Oscillating pair amplitude in a ferromagnet

1. Premises and conventions

I derive the pair amplitude that a superconductor induces in an adjacent ferromagnetic metal, and from it the sign of the Josephson current through a ferromagnetic layer and the transition temperature of a bilayer. The layers are flat and laterally uniform, x is the coordinate normal to them, and a prime denotes d/dx. Boltzmann's constant is k and the elementary charge is e > 0. I write the Matsubara frequencies as energies, ω = (2n + 1)πkT with integer n, and Σ without a label is the sum over ω > 0.

(P1) The ferromagnet has a uniform exchange field of fixed direction, which splits the two spin bands by 2h. I take h positive and much smaller than the Fermi energy, and give both bands the same Fermi velocity v_F and diffusion constant D. Their joint conductivity is σ. The ferromagnet has no pairing interaction, and I include no spin-flip scattering, spin–orbit scattering or orbital effect of a magnetic field.

(P2) Except in section 4, the motion is diffusive. With elastic scattering time τ and mean free path ℓ = v_Fτ, the diffusion constant is D = v_Fℓ/3. The energies h, kT and the pair potential Δ are small against ħ/τ, and ℓ is small against the layer thickness.

(P3) The superconductors are weak-coupling singlet BCS superconductors with bulk transition temperature T_c0. Except in section 7 they are rigid reservoirs, which keep their bulk properties up to the interface.

(P4) Each interface is independent of spin and has a resistance–area product r, which defines the length b = σr.

(P5) The pair amplitude in the ferromagnet is small against 1. Sections 3 and 5 turn this into conditions on the parameters.

Under (P1) and (P2) the Usadel equation holds and separates into two blocks, η = +1 for the pair ↑↓ and η = −1 for the pair ↓↑. Each block has a normal function g and two anomalous functions f and f̃, with g² + f f̃ = 1 and

ħD (g f′ − f g′)′ = 2(ω + iηh) f − 2Δg.   (1)

The equation for f̃ follows on replacing f by f̃ and Δ by Δ*. I call f the pair amplitude. Its singlet part is f_s = (f₊ + f₋)/2 and its triplet part is f_t = (f₊ − f₋)/2, where the subscript ± is the sign of η.

In a uniform superconductor h = 0 and the left side of (1) vanishes. Writing the pair potential as Δ exp(iθ), with Δ real from here on, I find g = G, f = F exp(iθ) and f̃ = F exp(−iθ), where

G = ω/√(ω² + Δ²),   F = Δ/√(ω² + Δ²).   (2)

For θ = 0 the BCS self-consistency condition is

Δ ln(T_c0/T) = 2πkT Σ (Δ/ω − f_s).   (3)

At an interface with the superconductor on the left I use the Kupriyanov–Lukichev condition,

b (g f′ − f g′) = G f − g F exp(iθ),   (4)

in which g and f are taken on the ferromagnetic side. With the superconductor on the right the left side changes sign, and for f̃ the phase θ changes sign. The product of the local conductivity and g f′ − f g′ is continuous across the interface. The supercurrent density, counted positive in the direction of pair flow, is

j = (2πσkT/e) Σ ½ Σ_η (f̃ f′ − f f̃′)/(2i).   (5)

2. The linear equation and its two lengths

By (P5), g = sgn ω √(1 − f f̃) departs from its normal-state value sgn ω in second order. In the ferromagnet Δ = 0, so to first order (1) reads ħD sgn ω f″ = 2(ω + iηh) f. Multiplying by sgn ω gives

ħD f″ = 2(|ω| + iηh sgn ω) f,   (6)

and f̃ obeys the same equation. Reversing η or ω conjugates the coefficient on the right. I therefore solve for ω > 0 and η = +1, where the solutions are exp(±κx) with

κ² = 2(ω + ih)/(ħD),   κ = 1/ξ₁ + i/ξ₂,   (7)

and obtain the block η = −1 by replacing κ with κ*. I choose the root with positive real part. Since κ² lies in the first quadrant, the angle χ = arg κ = ½ arctan(h/ω) lies between 0 and π/4, and both lengths are positive.

The real part and the modulus of κ² give two equations,

1/ξ₁² − 1/ξ₂² = 2ω/(ħD),
1/ξ₁² + 1/ξ₂² = 2√(h² + ω²)/(ħD).

Adding and subtracting them, I get

ξ₁² = ħD/[√(h² + ω²) + ω],   ξ₂² = ħD/[√(h² + ω²) − ω].   (8)

The two denominators have the product h², so that

ξ₁ξ₂ = ξ²,   with ξ = √(ħD/h).

By (8), ξ₁ falls as ω grows. The fixed product then makes ξ₂ rise, and ξ₁ < ξ < ξ₂. The component of longest range is the one with the lowest frequency, ω = πkT, and its lengths are

ξ₁,₂² = ħD/[√(h² + (πkT)²) ± πkT],   (9)

with the upper sign for ξ₁.

For h ≫ πkT, expansion to first order gives ξ₁,₂ ≈ ξ[1 ∓ πkT/(2h)], so both lengths tend to √(ħD/h). For h → 0, ξ₁ tends to √(ħD/(2πkT)) while ξ₂ diverges, and κ becomes real.

3. The amplitude in a ferromagnetic half-space

I put a superconductor with θ = 0 at x < 0 and the ferromagnet at x > 0. The bounded solution of (6) is C exp(−κx). To first order the condition (4) is b f′ = G f − F at x = 0, which gives −κbC = GC − F. Hence

f₊ = F exp(−κx)/(κb + G),   f₋ = f₊*.

With δ = arg(κb + G), the singlet and triplet parts are

f_s = (F/|κb + G|) exp(−x/ξ₁) cos(x/ξ₂ + δ),   (10)
f_t = −i (F/|κb + G|) exp(−x/ξ₁) sin(x/ξ₂ + δ).

Equation (10) is the oscillating pair amplitude. The two spin blocks acquire opposite phases as x grows, so the singlet part passes through zero where the triplet part reaches its envelope. Successive zeros are πξ₂ apart, and over that distance the envelope shrinks by exp(−πξ₂/ξ₁). Because ξ₂ > ξ₁, this factor is smaller than exp(−π) = 0.0432.

The interface fixes the phase δ and leaves the two lengths unchanged. For b = 0 the phase vanishes and f_s is proportional to exp(−x/ξ₁) cos(x/ξ₂). For |κ|b ≫ 1 it tends to χ, which tends to π/4 when h ≫ ω.

To check (P5) I note that |κb + G| is at least G and at least |κ|b, and that |κ| ≥ √2/ξ by (7). Thus |f| ≤ Δ/(πkT) and |f| ≤ ξ/(√2 b). The linearisation holds for any b when Δ ≪ πkT, and at any temperature when b ≫ ξ.

4. The clean limit

In this section I replace (P2) by a spherical Fermi surface with no scattering. The amplitude then depends on the cosine μ of the angle between the velocity and the x axis. For ω > 0 and η = +1 the linearised Eilenberger equation in the ferromagnet is

ħv_F μ f′ = −2(ω + ih) f.

For μ < 0 a nonzero solution grows without bound in the half-space, so f = 0 for these directions. For μ > 0 I assume that the amplitude enters with a small real value f_in, independent of μ. Then

f = f_in exp(−z/μ),   z = 2(ω + ih)x/(ħv_F).

The average over the Fermi sphere is half the integral over μ. With the substitution t = 1/μ it becomes

⟨f⟩ = (f_in/2) E₂(z),   E₂(z) = ∫₁^∞ exp(−zt) dt/t².

Two integrations by parts give

E₂(z) = exp(−z)/z − 2 exp(−z)/z² + (6/z²) ∫₁^∞ exp(−zt) dt/t⁴.

The last integral has modulus at most exp(−Re z)/3, so the second and third terms together have modulus at most 4 exp(−Re z)/|z|². For |z| ≫ 1 I keep the first term. The other spin block is the complex conjugate, so the singlet part is the real part. With q = 2h/(ħv_F),

⟨f_s⟩ ≈ (f_in/2) exp(−2ωx/(ħv_F)) h (ω cos qx − h sin qx)/[qx (ω² + h²)].

For h ≫ ω and qx ≫ 1 this reduces to

⟨f_s⟩ ≈ −(f_in/2) exp(−2ωx/(ħv_F)) sin(qx)/(qx).   (11)

At distances ħv_F/(2h) ≪ x ≪ ħv_F/(2ω), the amplitude is therefore proportional to sin(2hx/ħv_F)/x. Its zeros are πħv_F/(2h) apart. The factor 1/x comes from the average over directions, and the exponential decay length ħv_F/(2ω) does not contain h, in contrast to ξ₁.

5. The current through a ferromagnetic layer

I return to diffusive motion and let the ferromagnet fill 0 < x < d. Two identical superconductors adjoin it through identical interfaces with b > 0. The left one has phase −φ/2 and the right one has phase +φ/2. The linearised conditions (4) are

G f − b f′ = F exp(−iφ/2)   at x = 0,
G f + b f′ = F exp(iφ/2)   at x = d.

I introduce the solution of (6)

u(x) = κb cosh κx + G sinh κx,

for which Gu − bu′ vanishes at x = 0. At the other interface it gives

N = G u(d) + b u′(d) = (κ²b² + G²) sinh κd + 2κbG cosh κd.   (12)

By reflection, u(d − x) contributes nothing to the condition at x = d and contributes N to the condition at x = 0. Both conditions are therefore met by

f = (F/N) [exp(iφ/2) u(x) + exp(−iφ/2) u(d − x)],   (13)

and f̃ is the same expression with φ reversed.

To bound this solution I define ρ = (κb − G)/(κb + G). Since Re κ and G are positive, |ρ| < 1. In terms of ρ,

u(x) = ½ (κb + G) [exp(κx) + ρ exp(−κx)],
N = ½ (κb + G)² [exp(κd) − ρ² exp(−κd)].   (14)

The triangle inequality gives |u(x)| ≤ |κb + G| cosh(x/ξ₁) and |N| ≥ |κb + G|² sinh(d/ξ₁), so N does not vanish. The convex function cosh(x/ξ₁) + cosh((d − x)/ξ₁) is largest at the interfaces, and (13) yields |f| ≤ F coth(d/(2ξ₁))/|κb + G|. Using F ≤ 1, ξ₁ < ξ and |κ| ≥ √2/ξ, I obtain

|f| ≤ [ξ/(√2 b)] coth(d/(2ξ)).   (15)

The same bound holds for f̃, at every frequency and phase difference. Premise (P5) is met when its right side is small.

For the current I abbreviate ū(x) = u(d − x). On inserting (13), the terms in uu′ and ūū′ cancel and leave

f̃ f′ − f f̃′ = 2i sin φ (F/N)² (ū u′ − u ū′).

The last bracket is the Wronskian of two solutions of (6), so it is constant in x. At x = 0, where u = κb and u′ = κG, it equals κG u(d) + κb u′(d) = κN. One block thus contributes F²(κ/N) sin φ to (5). The other block contributes the complex conjugate, and their mean is the real part:

j = J sin φ,   J = (2πσkT/e) Σ F² Re(κ/N).   (16)

The critical current density is |J|.

6. The 0–π transitions

The Josephson relation j = (2e/ħ) dW/dφ gives the coupling energy per area, W = −(ħJ/(2e)) cos φ, up to a constant. For J > 0 its minimum is at φ = 0, and for J < 0 it is at φ = π. A change of sign of J is therefore a transition between a 0 junction and a π junction. For h = 0, κ and N are real and positive, so J > 0 and a π junction in this model requires the exchange field.

For d ≫ ξ₁ I drop the second exponential in (14), whose modulus relative to the first is below exp(−2d/ξ₁). Then

Re(κ/N) ≈ (2|κ|/|κb + G|²) exp(−d/ξ₁) cos(d/ξ₂ + 2δ − χ).   (17)

Each term of the current thus decays and oscillates in d with the two lengths of the pair amplitude (10).

The sum has a closed form in the limit where h/Δ, h/(kT) and b/ξ are large at fixed y = d/ξ > 0. In each term κ tends to (1 + i)/ξ, and κ/N tends to 1/(κb² sinh κd). I may take the limit term by term, because Σ F² converges and the bound on N gives |κ/N| ≤ ξ/(√2 b² sinh y) for all ω. The partial-fraction series of tanh gives

2πkT Σ Δ²/(ω² + Δ²) = (πΔ/2) tanh(Δ/(2kT)).

Next I use sinh((1 + i)y) = sinh y cos y + i cosh y sin y. Multiplied by 1 + i, this has the real part sinh y cos y − cosh y sin y and the squared modulus cosh 2y − cos 2y. Hence

J = [πσΔξ/(2eb²)] tanh(Δ/(2kT)) Q(y),   (18)
Q(y) = (sinh y cos y − cosh y sin y)/(cosh 2y − cos 2y).

The numerator of Q has the derivative −2 sinh y sin y, so it is monotonic between consecutive multiples of π. At y = mπ, with integer m, it equals (−1)^m sinh mπ. It is therefore negative for 0 < y ≤ π and changes sign once in each following interval of length π. The zeros solve tan y = tanh y, and the first two are y = 3.927 and y = 7.069. For large y they approach (m + ¼)π, so in this limit π and 0 junctions alternate in thickness intervals that approach πξ.

The zeros of (18) do not depend on temperature, so a transition driven by temperature has to come from the terms dropped in that limit. For |κ|b ≫ 1, where δ ≈ χ, the zeros of (17) lie at

d = ξ₂ [(m + ½)π − χ].

Raising T raises every ω, which increases ξ₂ and decreases χ. The zeros of each term therefore move to larger thickness. The weights F² change with T as well, so I locate the zeros of the full sum (16) numerically in section 8.

7. The transition temperature of a bilayer

I now replace the reservoir by a superconducting film in −d_S < x < 0, with diffusion constant D_S and conductivity σ_S. The ferromagnet fills 0 < x < d, and f′ = 0 at both outer surfaces. I consider a continuous transition, at which Δ → 0. The equations are then linear for any b, with G = 1, and F now denotes the unknown amplitude in the film at the interface.

In the ferromagnet f is proportional to cosh κ(d − x), so f′(0) = −κ tanh(κd) f(0). Combining this with b f′(0) = f(0) − F gives

f′(0) = −KF,   K = κ tanh κd/(1 + bκ tanh κd).

By the continuity condition, the slope on the film side is −(σ/σ_S)KF. In the film, (1) becomes ħD_S f″ = 2ωf − 2Δ. I assume d_S² ≪ ħD_S/(kT_c0) and σ|K|d_S ≪ σ_S, and treat f and Δ as uniform on the right side of this equation. Integration across the film gives

−ħD_S (σ/σ_S) KF = 2d_S (ωF − Δ),

and so

F = Δ/(ω + Γ),   Γ = ħD_S σK/(2σ_S d_S).

The singlet part is Re F. Inserting it in (3) and cancelling Δ, I find

ln(T_c0/T_c) = 2πkT_c Σ [1/ω − Re 1/(ω + Γ)].   (19)

I evaluate this for a transparent interface, b = 0, with h ≫ kT_c0 and |Γ| ≪ kT_c0. To first order in Γ the bracket is Re Γ/ω². With κ = (1 + i)/ξ, Γ is independent of frequency, and the sum of the inverse odd squares, π²/8, gives 2πkT Σ 1/ω² = π/(4kT). To this order T_c0 − T_c = π Re Γ/(4k).

The identity tanh((1 + i)y) = (sinh 2y + i sin 2y)/(cosh 2y + cos 2y) supplies Re K, and the result is

T_c0 − T_c = [πħD_S σ/(8kσ_S d_S ξ)] P(y),   (20)
P(y) = (sinh 2y − sin 2y)/(cosh 2y + cos 2y).

Differentiation gives

dP/dy = 4 sinh 2y sin 2y/(cosh 2y + cos 2y)²,

which changes sign at every positive multiple of π/2. Starting from P(0) = 0, P rises to coth(π/2) = 1.090 at y = π/2, falls to tanh π = 0.9963 at y = π, and tends to 1 for large y. The transition temperature is thus nonmonotonic in the thickness of the ferromagnet, with a minimum at d = πξ/2 followed by a maximum at d = πξ.

8. Numerical illustration: a model Nb/CuNi/Nb junction

I model a Nb/CuNi/Nb junction as two BCS electrodes joined by a diffusive weak ferromagnet. All material parameters are assumed round values, so the results belong to the model and are not properties of niobium or of a copper–nickel alloy. I assume T_c0 = 9 K, h = 20 meV, D = 3 cm²/s, v_F = 1000 km/s, σ = 2 × 10⁶ S/m and b = 40 nm.

These values give ξ = 3.14 nm. For (P2) they give ℓ = 0.90 nm and hτ/ħ = 0.027. I consider layers of thickness 6 nm and more, for which (15) gives |f| ≤ 0.075, in keeping with (P5).

At each temperature I find Δ from (3) with f_s = F from (2), and the two lengths from (9). I then evaluate (16) with the full expression (12) and the lowest 30 frequencies. At T = 4 K the thickness dependence is:

d = 6 nm:   J = −1.02 × 10⁵ A/cm²   (π junction)
d = 10 nm:   J = −2.82 × 10⁴ A/cm²   (π junction)
d = 16 nm:   J = 3420 A/cm²   (0 junction)
d = 20 nm:   J = 1030 A/cm²   (0 junction)
d = 26 nm:   J = −117 A/cm²   (π junction)
d = 30 nm:   J = −37.9 A/cm²   (π junction)

J changes sign at d = 13.21 nm and at d = 23.37 nm. The distance between these zeros is 10.2 nm, to be compared with the half-period πξ₂ = 10.1 nm of the pair amplitude at the lowest frequency.

The thickness d runs along the horizontal axis of the figure, which shows |J| on a logarithmic scale at T = 4 K and b = 40 nm, from the full sum (16) and from the limiting form (18). The decay is interrupted by dips where J changes sign, and the model junction is a 0 junction between the two marked zeros and a π junction on either side. The limiting form has the same pattern, but its zeros lie at the smaller thicknesses 12.34 nm and 22.21 nm.

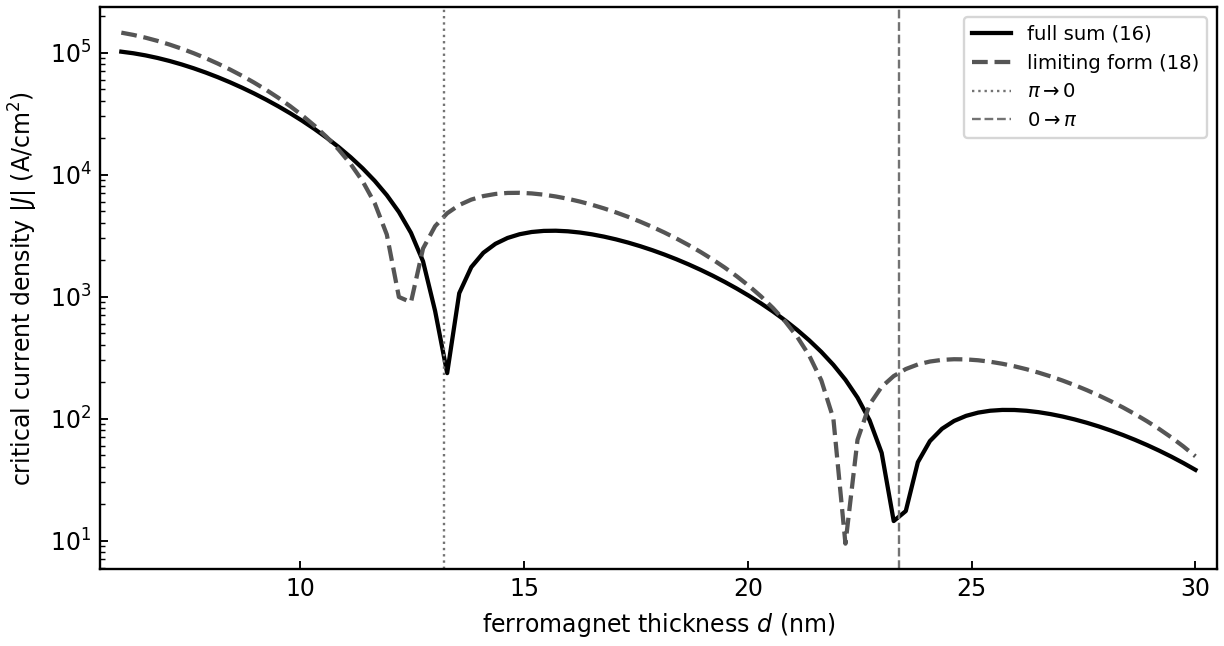

I call the thinner of these two zeros d₀ and follow it in temperature:

T = 4 K:   Δ = 1.33 meV,   ξ₁ = 3.06 nm,   ξ₂ = 3.23 nm,   d₀ = 13.21 nm
T = 6 K:   Δ = 1.17 meV,   ξ₁ = 3.02 nm,   ξ₂ = 3.27 nm,   d₀ = 13.39 nm
T = 8 K:   Δ = 0.755 meV,   ξ₁ = 2.98 nm,   ξ₂ = 3.32 nm,   d₀ = 13.59 nm

All three values of d₀ exceed the limiting value 12.34 nm from (18), and they increase with temperature. A layer whose thickness lies between the first and the last of them is therefore crossed by the zero on warming. For the thickness 13.39 nm, equation (16) gives J = 590 A/cm² at 4 K and J = −170 A/cm² at 8 K. This model junction is a 0 junction at 4 K, its critical current vanishes at 6 K, and it is a π junction at 8 K.